\section*{Bulk viscosity from internal energy relaxation}

When a molecular gas expands, the work of expansion is drawn from the translational motion of the molecules. Rotation and vibration then pass energy to translation through collisions, which takes a finite time. During this delay the translational temperature lies below its equilibrium value, and so does the pressure. The bulk viscosity $\kappa$ expresses this pressure difference. The derivation below finds $\kappa$ from the relaxation time $\tau$ and then relates it to the shear viscosity $\eta$.

\subsection*{1. Premises and conventions}

All energies and heat capacities are molar, and $R$ is the gas constant.

\textbf{Gas.} The gas is dilute, and classical in its translation. Its translational temperature $T_{\rm tr}$ is defined by the translational energy $E_{\rm tr}=c_{\rm tr}T_{\rm tr}$ with $c_{\rm tr}=3R/2$. The internal energy is $E_{\rm int}$. In equilibrium at temperature $T$ it has the value $E_{\rm int}(T)$, with $c_{\rm int}=dE_{\rm int}(T)/dT$. The total heat capacity at constant volume is $c_v=c_{\rm tr}+c_{\rm int}$.

\textbf{Relaxation.} Following the gas, the internal energy obeys
\begin{equation}
\frac{dE_{\rm int}}{dt}=\frac{E_{\rm int}(T_{\rm tr})-E_{\rm int}}{\tau}.
\label{relax}
\end{equation}
The target value is taken at $T_{\rm tr}$, and this choice fixes the meaning of $\tau$.

\textbf{Viscous pressure.} Let $\theta=\nabla\cdot\mathbf u$ be the expansion rate, positive for expansion. Let $P$ be the mean normal pressure, one third of the trace of the pressure tensor. The Newtonian law for this trace is
\begin{equation}
P=p-\kappa\theta ,
\label{newton}
\end{equation}
where $p$ is the equilibrium pressure at the same density and the same total energy. The coefficient $\kappa$ depends on the local state of the gas, so one convenient flow suffices to find it.

\textbf{Flow.} Choose a spatially uniform gas with $\mathbf u=\theta\mathbf r/3$ and an isotropic distribution of thermal velocities. This flow has divergence $\theta$, no shear and no heat flux. The product $|\theta|\tau$ is small, and $\theta$, $\tau$ and $c_{\rm int}$ change little during one relaxation time.

\subsection*{2. Energy balance}

Let $V$ be the molar volume. Mass conservation gives $dV/dt=V\theta$. The pressure of a dilute gas is two thirds of its translational energy density, so
\begin{equation}
P=\frac{2}{3}\frac{E_{\rm tr}}{V}=\frac{RT_{\rm tr}}{V}.
\label{pressure}
\end{equation}
The gas does work at the rate $P\,dV/dt=RT_{\rm tr}\theta$. With no heat flux and no shear, the first law reads
\begin{equation}
c_{\rm tr}\frac{dT_{\rm tr}}{dt}+\frac{dE_{\rm int}}{dt}=-RT_{\rm tr}\theta .
\label{energy}
\end{equation}

\subsection*{3. The lag of the internal energy}

Define the lag
\begin{equation}
D=E_{\rm int}(T_{\rm tr})-E_{\rm int}.
\end{equation}
Equation (\ref{relax}) then says $dE_{\rm int}/dt=D/\tau$. Differentiating $D$ by the chain rule gives
\begin{equation}
\frac{dD}{dt}=c_{\rm int}\frac{dT_{\rm tr}}{dt}-\frac{D}{\tau}.
\end{equation}
Equation (\ref{energy}) supplies $dT_{\rm tr}/dt=-(RT_{\rm tr}\theta+D/\tau)/c_{\rm tr}$. Inserting it and collecting the terms in $D$ yields
\begin{equation}
\frac{dD}{dt}=F-\frac{D}{\tau'},\qquad
F=-\frac{c_{\rm int}}{c_{\rm tr}}RT_{\rm tr}\theta,\qquad
\tau'=\frac{c_{\rm tr}}{c_v}\tau .
\label{lag}
\end{equation}
The lag is driven by the expansion and decays with the time $\tau'$. Once the initial value has decayed,
\begin{equation}
D(t)=\int_0^\infty e^{-x/\tau'}F(t-x)\,dx .
\end{equation}
Because $F$ changes slowly, expand $F(t-x)=F(t)-x\,dF/dt+\dots$ and integrate:
\begin{equation}
D=\tau'F-\tau'^2\frac{dF}{dt}+\dots
\end{equation}
The first term is of first order in the expansion rate. The second is smaller by the change of $F$ during $\tau'$ relative to $F$, which is small by premise. To first order, $T_{\rm tr}$ in $F$ may also be replaced by the equilibrium temperature $T$, since their difference is itself of first order. Hence
\begin{equation}
D=-\tau\frac{c_{\rm int}}{c_v}RT\theta .
\label{lagresult}
\end{equation}

\subsection*{4. From the lag to the bulk viscosity}

The temperature $T$ belongs to the equilibrium state with the same total energy:
\begin{equation}
c_{\rm tr}T+E_{\rm int}(T)=c_{\rm tr}T_{\rm tr}+E_{\rm int}.
\label{equilibrium}
\end{equation}
Rearranging, and then adding and subtracting $E_{\rm int}(T_{\rm tr})$, gives
\begin{equation}
c_{\rm tr}(T_{\rm tr}-T)=E_{\rm int}(T)-E_{\rm int}
=D-\left[E_{\rm int}(T_{\rm tr})-E_{\rm int}(T)\right].
\end{equation}
To first order the bracket is $c_{\rm int}(T_{\rm tr}-T)$. Moving it to the left gives
\begin{equation}
T_{\rm tr}-T=\frac{D}{c_v}=-\tau\frac{Rc_{\rm int}}{c_v^2}T\theta .
\label{temperature}
\end{equation}
The equilibrium pressure at the same density is $p=RT/V$. Subtracting it from (\ref{pressure}) gives
\begin{equation}
P-p=\frac{R(T_{\rm tr}-T)}{V}=-p\tau\frac{Rc_{\rm int}}{c_v^2}\theta .
\end{equation}
Comparison with (\ref{newton}) identifies the bulk viscosity:
\begin{equation}
\boxed{\kappa=p\tau\frac{Rc_{\rm int}}{c_v^2}}
\label{kappa}
\end{equation}
One factor $1/c_v$ comes from the cooling rate of the gas, the other from sharing the lag between translation and internal motion. Since $\kappa$ is positive, expansion lowers $P$ below $p$ and compression raises it above $p$.

\subsection*{5. Check by a solution without the expansion in $\theta\tau$}

Take constant $\theta$, $\tau$ and $c_{\rm int}$, and write $E_{\rm int}=c_{\rm int}T_{\rm int}$. A body force proportional to $\mathbf r$ can keep $\theta$ constant. It accelerates all molecules at one place equally, so it leaves the thermal energy balance unchanged.

Equations (\ref{relax}) and (\ref{energy}) are now linear. Let both temperatures vary as $e^{st/\tau}$ and set $\epsilon=\theta\tau$. Relaxation requires $T_{\rm tr}=(1+s)T_{\rm int}$. The energy balance then becomes
\begin{equation}
c_{\rm tr}s^2+(c_v+R\epsilon)s+R\epsilon=0 .
\label{quadratic}
\end{equation}
The slow solution is the root that vanishes with $\epsilon$:
\begin{equation}
s=\frac{-(c_v+R\epsilon)+\sqrt{(c_v+R\epsilon)^2-4c_{\rm tr}R\epsilon}}{2c_{\rm tr}}.
\end{equation}
From $c_vT=c_{\rm tr}T_{\rm tr}+c_{\rm int}T_{\rm int}$, the relative pressure difference is
\begin{equation}
\frac{P-p}{p}=\frac{T_{\rm tr}}{T}-1
=\frac{c_{\rm int}s}{c_v+c_{\rm tr}s}.
\label{full}
\end{equation}
For small $\epsilon$, equation (\ref{quadratic}) gives $s=-R\epsilon/c_v$ to first order. Equation (\ref{full}) then becomes $-Rc_{\rm int}\epsilon/c_v^2$, in agreement with (\ref{kappa}).

The step from (\ref{full}) to its first-order form is illustrated by plotting both expressions for $(P-p)/p$ against $\epsilon$, with $c_{\rm int}=R$ and $c_v=5R/2$ held fixed. The two curves touch at $\epsilon=0$ with a common slope. Under expansion they stay close over the whole range shown, while under strong compression the full pressure difference is clearly smaller than the first-order one.

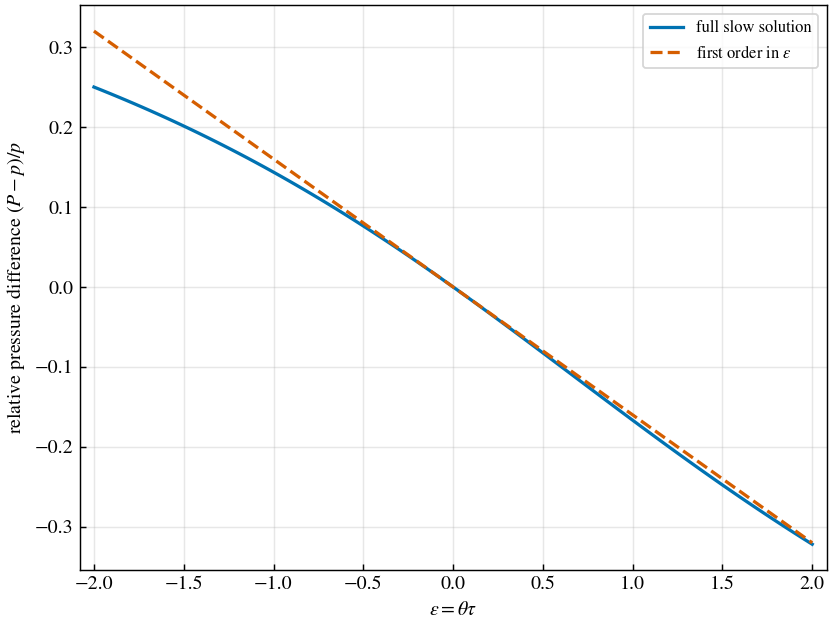

\subsection*{6. The ratio to the shear viscosity}

To express $\tau$ as a collision number, define a collision time and a number $Z$ by
\begin{equation}
\tau_c=\frac{\pi\eta}{4p},\qquad \tau=Z\tau_c .
\label{collision}
\end{equation}
This is a convention, and a quoted $Z$ has meaning together with its definition of $\tau_c$. Its relation to a mean collision time can be found for hard spheres of diameter $d$, mass $m$ and number density $n$. With $k$ the Boltzmann constant, the mean relative speed is $4\sqrt{kT/(\pi m)}$. Multiplying it by $n\pi d^2$ gives the collision rate of one molecule,
\begin{equation}
\nu=4nd^2\sqrt{\frac{\pi kT}{m}} .
\end{equation}
The first Chapman--Enskog approximation for the shear viscosity of these spheres is
\begin{equation}
\eta=\frac{5}{16d^2}\sqrt{\frac{mkT}{\pi}} .
\end{equation}
Their product is $\eta\nu=5p/4$, so $\tau_c\nu=5\pi/16$. In this model $\tau_c$ is therefore 0.982 times the mean time between collisions of one molecule.

Equation (\ref{collision}) gives $p\tau=(\pi/4)Z\eta$. Inserting this into (\ref{kappa}) yields
\begin{equation}
\boxed{\frac{\kappa}{\eta}=\frac{\pi}{4}Z\frac{Rc_{\rm int}}{c_v^2}}
\label{ratio}
\end{equation}
At fixed temperature, if $\eta$ and $Z$ do not depend on pressure, neither does $\kappa$. The relaxation time then varies as $1/p$, so lowering the pressure lengthens the delay.

\subsection*{7. Rigid linear rotor}

A classical rigid linear rotor has two quadratic terms in its rotational energy. Equipartition gives each a molar heat capacity $R/2$. With no other internal energy, $c_{\rm int}=R$ and $c_v=5R/2$. Writing $Z_{\rm rot}$ for the rotational collision number, (\ref{ratio}) becomes
\begin{equation}
\frac{\kappa}{\eta}=\frac{\pi}{4}\,\frac{4}{25}\,Z_{\rm rot}
=\frac{\pi}{25}Z_{\rm rot}.
\label{rotor}
\end{equation}
The numerical factor $\pi/25$ is 0.126.

\subsection*{8. Numerical illustration: expanding nitrogen}

Consider a model of N$_2$ gas expanding in a vacuum chamber at 300 K and 100 Pa, with an expansion rate of 5000 s$^{-1}$. The molecules are assumed to be classical rigid rotors. The assumed viscosity ratio is $\kappa/\eta=$ 0.7, and the assumed shear viscosity is 1.8 × 10⁻⁵ Pa s. The results below belong to this model.

Equation (\ref{rotor}) gives the rotational collision number
\begin{equation}
Z_{\rm rot}=\frac{25}{\pi}\frac{\kappa}{\eta},
\end{equation}
which is 5.57. The collision time from (\ref{collision}) is 141 ns, and the relaxation time $\tau=Z_{\rm rot}\tau_c$ is 788 ns. The product $\theta\tau$ is 0.00394, so the expansion is slow compared with relaxation.

The bulk viscosity is 1.26 × 10⁻⁵ Pa s. By (\ref{newton}), the mean normal pressure lies 0.0630 Pa below the equilibrium pressure. Equation (\ref{temperature}) puts the translational temperature 0.189 K below $T$. Energy conservation (\ref{equilibrium}) puts the rotational temperature 0.283 K above $T$.

For the same values, the pressure difference from (\ref{full}) differs from the first-order result by 0.031 percent. The assumed viscosity ratio thus corresponds to a rotational relaxation time of 5.57 collision times $\tau_c$.